# Hard walls and boxes by the method of images

A particle of mass $m$ moves along $x$ with Hamiltonian $H=-(\hbar^2/2m)\,\partial_x^2$. A hard wall is a point at which the wave function must vanish. The propagator $K(x,x';t)=\langle x|e^{-iHt/\hbar}|x'\rangle$ evolves an initial state $\psi_0$ into $\psi(x,t)=\int K(x,x';t)\,\psi_0(x')\,dx'$, where the integral covers the allowed region. We take $\psi_0$ to be smooth, and zero near the walls and outside a bounded interval.

One variable serves for real and imaginary time. With $s=i\hbar t/(2m)$ the Schrödinger equation becomes

$$\partial_s\psi=\partial_x^2\psi. \tag{1}$$

We work at $\operatorname{Re}s>0$ and take principal square roots. Real time is the limit $\operatorname{Re}s\to0^+$, taken after the integration against $\psi_0$. Imaginary time means $t=-i\beta\hbar$ with $\beta=1/(k_BT)$. The propagator is then the unnormalised density matrix $\rho(x,x')=\langle x|e^{-\beta H}|x'\rangle$, and

$$s=\frac{\beta\hbar^2}{2m}=\frac{\lambda^2}{4\pi},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}},$$

where $\lambda$ is the thermal wavelength.

## Problem 1. The free kernel and three checks

*Find the propagator $K_0$ on the whole line. Then show that a kernel is the propagator of a region with walls if it (i) solves (1), (ii) vanishes at the walls and (iii) reproduces $\psi_0$ as $s\to0$.*

**Solution.** Under (1) a plane wave $e^{ikx}$ acquires the factor $e^{-sk^2}$. With $u=x-x'$, superposing plane waves gives a Gaussian integral:

$$K_0(u)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{iku-sk^2}=\frac{e^{-u^2/4s}}{\sqrt{4\pi s}}. \tag{2}$$

In real time this is $\sqrt{m/(2\pi i\hbar t)}\,e^{imu^2/2\hbar t}$, and in imaginary time it is $\lambda^{-1}e^{-\pi u^2/\lambda^2}$. The kernel is even in $u$, tends to $\delta(u)$ as $s\to0$, and has the Fourier transform

$$\int_{-\infty}^{\infty}K_0(u)\,e^{-iku}\,du=e^{-sk^2}. \tag{3}$$

Setting $k=0$ shows that its integral is 1.

> **Predict.** Two solutions of (1) vanish at the same walls and start from the same state. Can the norm of their difference grow?

Call the difference $\chi$, and require it to decay at infinity if the region is unbounded. Follow it along a ray $s=re^{i\theta}$ with $|\theta|<\pi/2$. An integration by parts, whose boundary terms vanish, gives

$$\frac{d}{dr}\int|\chi|^2dx=-2\cos\theta\int|\partial_x\chi|^2dx\le0.$$

The norm starts at zero and cannot grow, so $\chi=0$. A kernel that passes the three checks is therefore the propagator, however it was found.

## Problem 2. One wall

*Find the propagator on $x>0$ with a hard wall at $x=0$.*

**Solution.** The free kernel $K_0(x-x')$ passes checks (i) and (iii), but at the wall it equals $K_0(x')$. Equation (1) is linear, so we may add a second free kernel whose source lies outside the allowed region.

> **Predict.** Where must the second source sit, and with which sign, to cancel the first at $x=0$ for every $s$?

Since $K_0$ is even, a source at the mirror point $-x'$ has the same value at the wall as the original. Subtracting it gives

$$K_{\rm wall}(x,x')=K_0(x-x')-K_0(x+x'). \tag{4}$$

Each term solves (1), and the two cancel at $x=0$. For check (iii), extend $\psi_0$ to an odd function $\psi_{\rm odd}$ on the whole line and substitute $x'\to-x'$ in the second term:

$$\int_0^\infty K_{\rm wall}(x,x')\,\psi_0(x')\,dx'=\int_{-\infty}^{\infty}K_0(x-x')\,\psi_{\rm odd}(x')\,dx'.$$

As $s\to0$ the right side tends to $\psi_{\rm odd}(x)$, which equals $\psi_0(x)$ for $x>0$. Thus (4) is the propagator, and motion beside a hard wall is the free motion of the odd extension.

## Problem 3. The paths that the wall removes

*Interpret the image term as a sum over paths in imaginary time. Find the fraction of the free weight that survives, and the diagonal $\rho(x,x)$.*

**Solution.** By the Feynman–Kac formula, $K_0(x-x')$ is the total weight of continuous paths from $x'$ to $x$, each weighted by $e^{-S_E/\hbar}$ with

$$S_E=\int_0^{\beta\hbar}\frac m2\,\dot x^2\,d\tau.$$

With hard walls the sum is restricted to paths that touch no wall.

> **Predict.** Take a path that touches $x=0$ and reflect the part before its first contact. Where does the new path start, and what is its weight?

It starts at $-x'$, and its weight is unchanged because reflection preserves $\dot x^2$. Conversely, every continuous path from $-x'$ to $x>0$ has a first contact with the origin, so the reflection can be undone. The paths that touch the wall therefore have total weight $K_0(x+x')$, which is the term subtracted in (4).

Because $(x+x')^2-(x-x')^2=4xx'$, the surviving fraction is

$$\frac{K_{\rm wall}(x,x')}{K_0(x-x')}=1-e^{-xx'/s}=1-e^{-4\pi xx'/\lambda^2}.$$

For closed paths, $x'=x$, this gives

$$\lambda\,\rho(x,x)=1-e^{-4\pi x^2/\lambda^2}. \tag{5}$$

The profile rises from 0 at the wall towards 1 and passes $1/2$ at $x_{1/2}=\lambda\sqrt{\ln2/(4\pi)}$. The area missing from it is

$$\int_0^\infty e^{-4\pi x^2/\lambda^2}dx=\frac\lambda4.$$

The wall removes as much weight as an empty layer of thickness $\lambda/4$ would.

## Problem 4. Two walls

*Find the propagator on $0<x<L$ with hard walls at both ends.*

**Solution.** Reflection in the left wall sends $x'$ to $-x'$, and reflection in the right wall sends it to $2L-x'$.

> **Predict.** Is one negative image behind each wall enough?

It is not. At $x=0$ the source cancels against the image at $-x'$, but the image at $2L-x'$ leaves the remainder $-K_0(2L-x')$. Cancelling this needs a further image, which in turn leaves a remainder at the other wall.

Two successive reflections in different walls make a translation by $\pm2L$, and each reflection reverses the sign. The full set therefore has positive sources at $x'-2nL$ and negative sources at $-x'-2nL$, for all integers $n$:

$$K_{\rm box}(x,x')=\sum_{n=-\infty}^{\infty}\big[K_0(x-x'+2nL)-K_0(x+x'+2nL)\big]. \tag{6}$$

For $\operatorname{Re}s>0$ the modulus of $K_0(u)$ falls as $\exp[-u^2\operatorname{Re}s/(4|s|^2)]$. The sum and its derivatives converge uniformly on bounded intervals of $x$, so (6) solves (1) term by term.

To check the walls, define

$$G(u)=\sum_{n=-\infty}^{\infty}K_0(u+2nL),\qquad K_{\rm box}=G(x-x')-G(x+x').$$

The function $G$ is even and has period $2L$. At $x=0$ we get $G(-x')-G(x')=0$. At $x=L$ we use $G(L-x')=G(x'-L)=G(x'+L)$, so the difference vanishes there too.

Finally, integrating (6) against $\psi_0$ gives the free evolution of the odd, $2L$-periodic extension of $\psi_0$. As $s\to0$ this tends to $\psi_0$ inside the box, and all three checks are passed.

## Problem 5. From images to energy levels

*Resum (6) and read off the eigenfunctions and energies of the box.*

**Solution.** Being smooth and $2L$-periodic, $G$ equals its Fourier series:

$$G(u)=\sum_{j=-\infty}^{\infty}g_j\,e^{ik_ju},\qquad k_j=\frac{j\pi}{L}.$$

> **Predict.** The coefficient $g_j$ is an integral over one period of infinitely many shifted Gaussians. Which single integral does it become?

The shifted periods cover the real line once, and $e^{-ik_ju}$ is unchanged by a shift of $2nL$. With (3),

$$g_j=\frac1{2L}\sum_n\int_0^{2L}K_0(u+2nL)\,e^{-ik_ju}du=\frac1{2L}\int_{-\infty}^{\infty}K_0(u)\,e^{-ik_ju}du=\frac{e^{-sk_j^2}}{2L}.$$

This step is Poisson resummation. Pairing $j$ with $-j$ gives

$$G(u)=\frac1{2L}+\frac1L\sum_{j=1}^{\infty}e^{-sk_j^2}\cos k_ju.$$

> **Predict.** The constant term would describe a state of zero energy. Does it survive in $K_{\rm box}$?

It cancels in the difference $G(x-x')-G(x+x')$. For the other terms use

$$\cos k(x-x')-\cos k(x+x')=2\sin kx\,\sin kx'$$

and $sk_j^2=(it/\hbar)\,\hbar^2k_j^2/(2m)$. Renaming $j$ as $n$, we obtain

$$K_{\rm box}(x,x';t)=\frac2L\sum_{n=1}^{\infty}\sin\frac{n\pi x}{L}\,\sin\frac{n\pi x'}{L}\,e^{-iE_nt/\hbar},\qquad E_n=\frac{n^2\pi^2\hbar^2}{2mL^2}. \tag{7}$$

This is the spectral expansion of the propagator, with normalised eigenfunctions $\sqrt{2/L}\,\sin(n\pi x/L)$. The period $2L$ of the images has fixed the wave numbers, and their alternating signs have selected the sines.

In real time, at $t_r=4mL^2/(\pi\hbar)$, each phase $E_nt_r/\hbar$ equals $2\pi n^2$, so the initial state returns. At $t_r/2$ the phase factors are $(-1)^n$. Since $\sin[n\pi(L-x)/L]=-(-1)^n\sin(n\pi x/L)$, the state at that moment is the mirror image $-\psi_0(L-x)$.

## Problem 6. The partition function in two forms

*Evaluate $Z=\int_0^L\rho(x,x)\,dx$ from the levels and from the images. Use the variable $y=2L/\lambda$.*

**Solution.** In imaginary time the exponent in (7) is $-\beta E_n=-\pi n^2/y^2$, and each normalised eigenfunction contributes its Boltzmann factor to the trace. The diagonal of the image sum (6) is

$$\lambda\,\rho(x,x)=\sum_{n=-\infty}^{\infty}e^{-\pi n^2y^2}-\sum_{n=-\infty}^{\infty}e^{-4\pi(x+nL)^2/\lambda^2}. \tag{8}$$

The first sum does not depend on $x$, so its contribution to $Z$ is that sum times $L/\lambda=y/2$.

> **Predict.** One wall removes a layer $\lambda/4$ from a weight $1/\lambda$ per unit length. How much do all the negative images together remove from $Z$?

Substitute $u=2x+2nL$ in each negative term. The intervals again cover the line once:

$$\sum_n\int_0^LK_0(2x+2nL)\,dx=\frac12\int_{-\infty}^{\infty}K_0(u)\,du=\frac12.$$

They remove $1/4$ per wall, whatever the width and temperature. Hence

$$Z=\sum_{n=1}^{\infty}e^{-\pi n^2/y^2}=\frac y2\sum_{n=-\infty}^{\infty}e^{-\pi n^2y^2}-\frac12. \tag{9}$$

The terms of the two series fall at the same rate when $y=1$, that is, when $\lambda=2L$. Since $y^2=T/T_\times$ with $T_\times=E_1/(\pi k_B)$, the image terms fall faster above $T_\times$ and the level terms fall faster below it.

## Problem 7. Keeping the nearest images

*Truncate (8) to the source and one image behind each wall, and bound the error. Find the corresponding mean energy and force on a wall.*

**Solution.** Keep $n=0$ in the first sum and $n=0,-1$ in the second:

$$\lambda\,\rho(x,x)\approx1-e^{-4\pi x^2/\lambda^2}-e^{-4\pi(L-x)^2/\lambda^2}. \tag{10}$$

> **Predict.** How close can an omitted image come to a point in the box, and what Gaussian factor goes with that distance?

No omitted image is closer than $2L$, which corresponds to $e^{-\pi y^2}$. The omitted positive terms add up to $2\sum_{n\ge1}e^{-\pi n^2y^2}$. The omitted negative terms add up to no more than this in magnitude, because $|x+nL|\ge nL$ for $n\ge1$ and $|x+nL|\ge(|n|-1)L$ for $n\le-2$.

For integers, $(n-1)(n-2)\ge0$, or $n^2\ge1+3(n-1)$. A geometric series then gives

$$2\sum_{n=1}^{\infty}e^{-\pi n^2y^2}\le\varepsilon,\qquad \varepsilon=\frac{2e^{-\pi y^2}}{1-e^{-3\pi y^2}}.$$

The error of (10) is the difference of two numbers between 0 and $\varepsilon$, so its magnitude is at most $\varepsilon$ throughout the box. By (9),

$$Z\approx\frac L\lambda-\frac12=\frac{L-\lambda/2}{\lambda}, \tag{11}$$

with an error of at most $y\varepsilon/2$. This is the classical partition function $L/\lambda$ with the width reduced by $\lambda/2$.

The variable $y=2L/\lambda$ alone fixes $Z$, and the figure plots against it the level sum (9), the nearest-image form (11), the ground-state term $e^{-\pi/y^2}$ and the classical value $y/2$. Below $y=1$, where $T<T_\times$, the ground state gives almost all of $Z$, while (11) turns negative and fails. Above $y=1$ the level sum quickly joins the straight line (11), which stays $1/2$ below the classical value however large $y$ becomes.

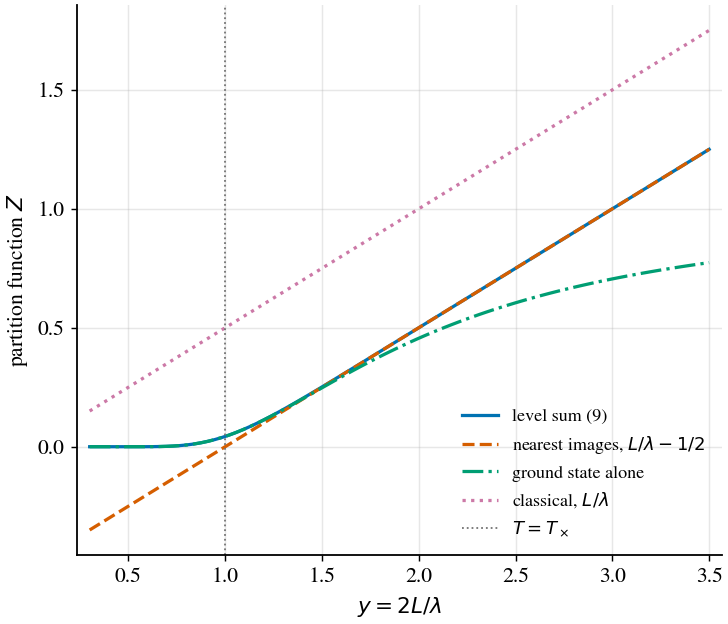

For $y\gg1$ we use (11) in the mean energy $U=-\partial_\beta\ln Z$ and the mean force $f=k_BT\,\partial_L\ln Z$. With $\lambda\propto\beta^{1/2}$,

$$U\approx\frac{k_BT}{2}\,\frac{L}{L-\lambda/2},\qquad f\approx\frac{k_BT}{L-\lambda/2}. \tag{12}$$

Both exceed their classical values, $k_BT/2$ and $k_BT/L$, by the same factor.

## Problem 8. H₂ in a graphite slit pore

*An H₂ molecule of mass 2.016 amu is at $T=$ 20 K between two parallel graphite faces whose surface carbon planes are $D=$ 1 nm apart. Assume that its centre of mass moves freely between two flat hard walls and that its internal states are unaffected by them. Treat two assumed positions of the walls:*

- *Model A: the walls lie on the carbon planes, so $L=D$.*
- *Model B: each wall stands an assumed fraction $\eta=$ 0.5 of the interlayer spacing in front of its carbon plane. With two layers per cell in AB stacking the spacing is $c/2$, so $L=D-\eta c$. Use the compiled value $c=$ 6.7076 Å (Lebedeva 2016), assumed to hold at this temperature.*

*(a) Find the partition function and mean energy of the motion across the slit. (b) Find the density in the slit when it is in equilibrium with an ideal gas obeying Boltzmann statistics. (c) Compare with D₂, of mass 4.028 amu, between the same walls.*

**Solution.** All the results below belong to these hard-wall models.

**(a)** The Hamiltonian is a sum of commuting parts, so the density matrix factorises. Each of the two directions along the walls contributes $1/\lambda$ to its diagonal, and the direction across the slit contributes $\rho(x,x)$. The paths last an imaginary time $\beta\hbar=$ 3.82 × 10⁻¹³ s, and the thermal wavelength is $\lambda=$ 0.275 nm.

> **Predict.** Compare $\lambda$ with $2L$. Which series in (9) needs fewer terms, and does the ground state hold most of the probability?

In both models $y>1$, so the images converge faster. The ground state holds less than half of the probability.

| Quantity | Model A | Model B |
|---|---|---|
| $L$ (nm) | 1 | 0.665 |
| $y=2L/\lambda$ | 7.27 | 4.83 |
| $E_1/k_B$ (K) | 1.19 | 2.69 |
| $T_\times$ (K) | 0.378 | 0.856 |
| Error bound $\varepsilon$ | 1.3 × 10⁻⁷² | 2.6 × 10⁻³² |
| $Z$ from (11) | 3.1371 | 1.9173 |
| $Z$ from the first 40 levels | 3.1371 | 1.9173 |
| Probability of the ground state (%) | 30.0 | 45.6 |
| Probability of the first five levels (%) | 93.4 | 99.5 |
| $2U/(k_BT)$ from (12) | 1.159 | 1.261 |
| $2U/(k_BT)$ from the first 40 levels | 1.159 | 1.261 |

The two terms of (11) reproduce the level sum to all the figures shown, while five levels still miss part of it. By (12), the last two rows also give the force ratio $fL/(k_BT)$.

**(b)** Let $\mu$ be the chemical potential and $z_{\rm int}$ the internal partition function. The number density is $\nu_{\rm gas}=e^{\beta\mu}z_{\rm int}/\lambda^3$ in the gas and $\nu(x)=e^{\beta\mu}z_{\rm int}\,\rho(x,x)/\lambda^2$ in the slit. Their ratio is

$$\frac{\nu(x)}{\nu_{\rm gas}}=\lambda\,\rho(x,x),$$

which is the profile (10).

> **Predict.** Do the walls lower the density across the whole slit, or in two separate layers?

They lower it in two layers. In both models the density reaches half the gas value at the single-wall distance found from (5), $x_{1/2}=$ 0.0646 nm. At the centre it falls short of the gas value by the fraction $2e^{-\pi L^2/\lambda^2}$, which is 1.8 × 10⁻¹⁸ in model A and 2.1 × 10⁻⁸ in model B.

Averaging over the width $L$ gives

$$\Phi=\frac{\bar\nu}{\nu_{\rm gas}}=\frac{\lambda Z}{L}\approx1-\frac{\lambda}{2L}.$$

By the path sum of Problem 3, $\Phi$ is also the weighted fraction of closed paths, started uniformly across the slit, that touch neither wall. It equals 0.863 in model A and 0.793 in model B. The free energy per molecule therefore exceeds that of a classical particle in the same width by $-k_BT\ln\Phi$, which is 0.255 meV and 0.399 meV respectively.

**(c)** The mass enters $\Phi$ through $\lambda\propto m^{-1/2}$.

> **Predict.** Which isotope does the slit take up more readily?

D₂ has the shorter wavelength, 0.195 nm, and loses a thinner layer at each wall. Its $\Phi$ is 0.903 in model A and 0.854 in model B. For an ideal mixture, the ratio of D₂ to H₂ in the slit thus exceeds that in the gas by the factor

$$\frac{\Phi_{\rm D_2}}{\Phi_{\rm H_2}}\approx\frac{2L-\lambda_{\rm D_2}}{2L-\lambda_{\rm H_2}},$$

which is 1.047 in model A and 1.076 in the narrower model B.